A butterfly cluster has two body ions and two wing ions, here all with spin $s=5/2$. Let $J$ couple each wing to each body ion, $J'$ couple the body ions to each other and $K$ couple the wings, with positive values antiferromagnetic and $J,J'>0$:

$$H=J(\mathbf S_1+\mathbf S_2)\cdot(\mathbf S_3+\mathbf S_4)+J'\,\mathbf S_1\cdot\mathbf S_2+K\,\mathbf S_3\cdot\mathbf S_4 .$$

Because the four wing-body couplings are equal, the body spin $A$ and the wing spin $B$ are both conserved. Kambe's method then replaces a 1296-dimensional diagonalization by a comparison of 36 pairs $(A,B)$, and the map shows which pair wins.

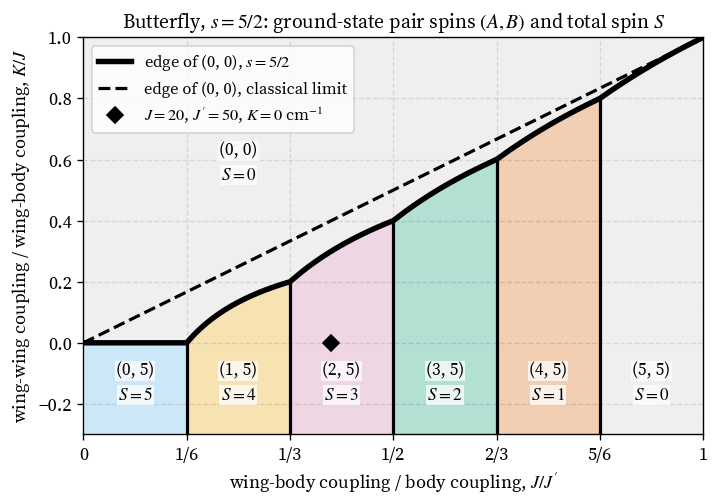

**1. Know what was minimized**

For given $A$ and $B$, antiferromagnetic $J$ selects the total spin $S=|A-B|$. Apart from a constant, the lowest energy for $A\le B$ is

$$E=-JA(B+1)+\tfrac12J'A(A+1)+\tfrac12KB(B+1).$$

Each region carries the label of the pair with the smallest $E$. The colour follows $S$ alone, so the two grey regions share a total spin but not a structure. In one, each pair is a singlet by itself. In the other, two pair spins of 5 cancel each other. The solid line between them, at the upper right, is a real level crossing that a measurement of ground-state $S$ would miss. Equal $S$ does not protect this crossing; the conserved pair spins do. If unequal wing-body couplings mix both $A$ and $B$, it may become an avoided crossing.

**2. Use the direction of a wall to see which pair changes**

$K$ acts only on $B$. A vertical wall therefore separates states with the same wing spin, and crossing it changes the body spin by one unit. Raising $A-1$ to $A$ at $B=5$ costs $AJ'-6J$, which puts the wall at

$$\frac{J}{J'}=\frac{A}{2s+1}.$$

This is why the horizontal axis is $J/J'$ and not its inverse: the walls come out evenly spaced.

Where the boundary is not vertical, the wing spin changes too. Follow the solid edge from left to right. It is built from arcs, one for each $A$, and it steepens abruptly at every corner, where the body spin of the competing state goes up by one.

**3. Turn distances into energies**

The map also holds some excitation energies. At any point in a region with $B=5$, the horizontal distance to an adjacent vertical wall, multiplied by $(2s+1)J'$, is the energy of the state beyond that wall.

Try this at the diamond, where the factor is $6\times50=300\ \mathrm{cm^{-1}}$. The left wall is $0.4-1/3=1/15$ away, which gives $20\ \mathrm{cm^{-1}}$. The right wall is 0.1 away, which gives $30\ \mathrm{cm^{-1}}$. States with $B=4$ have no region of their own, so they must be checked separately; here the lowest lies $2J=40\ \mathrm{cm^{-1}}$ up. The first excited state is thus the one beyond the nearer wall. Compare its $S$ with that of the diamond's own region, and you know whether $\chi T$ first rises or falls on warming in this isotropic model.

Vertical distances work the same way. The height from a point up to the solid edge, multiplied by $s(2s+1)J$, is the energy of $(0,0)$ above the ground state. At the diamond this factor is also $300\ \mathrm{cm^{-1}}$, a coincidence of $J'=sJ$. Go straight up from the diamond and read the height of the edge. Multiplied by 300, it should reproduce the separation from the energy formula, $12J-3J'=90\ \mathrm{cm^{-1}}$. Multiplied by $J$ instead, it gives the wing-wing coupling at which the cluster loses its moment. The dashed line would put that coupling a third too high.

**4. See what the setting $s$ does**

The spin length sets the number of walls, $2s$, and the corners of the edge lie at

$$\left(\frac{A}{2s+1},\ \frac{A-1}{2s}\right),\qquad A=1,\dots,2s.$$

As $s$ grows, the corners crowd together and approach the dashed diagonal, which is the classical condition $KJ'=J^2$. The vertical gap at the first corner is $1/(2s+1)$, so halving it from its value here would take $s=11/2$.

The flat stretch at the far left shows what the classical limit loses. Classical body spins can tilt by any small angle towards a direction opposite to the wings. That tilt gains energy of order $J^2/J'$ and favours parallel wings, so the dashed line rises from the origin at once. The quantum body must pay for a whole unit of $A$. Until $6J$ exceeds $J'$ it stays a singlet, and it passes no coupling between the wings, not even in second order, because $A$ is conserved.

On that stretch the sign of $K$ alone decides the ground state. Step across it and read the two values of $S$: for a cluster in this range, a fit that fixes $K=0$ has left out the parameter that sets the moment.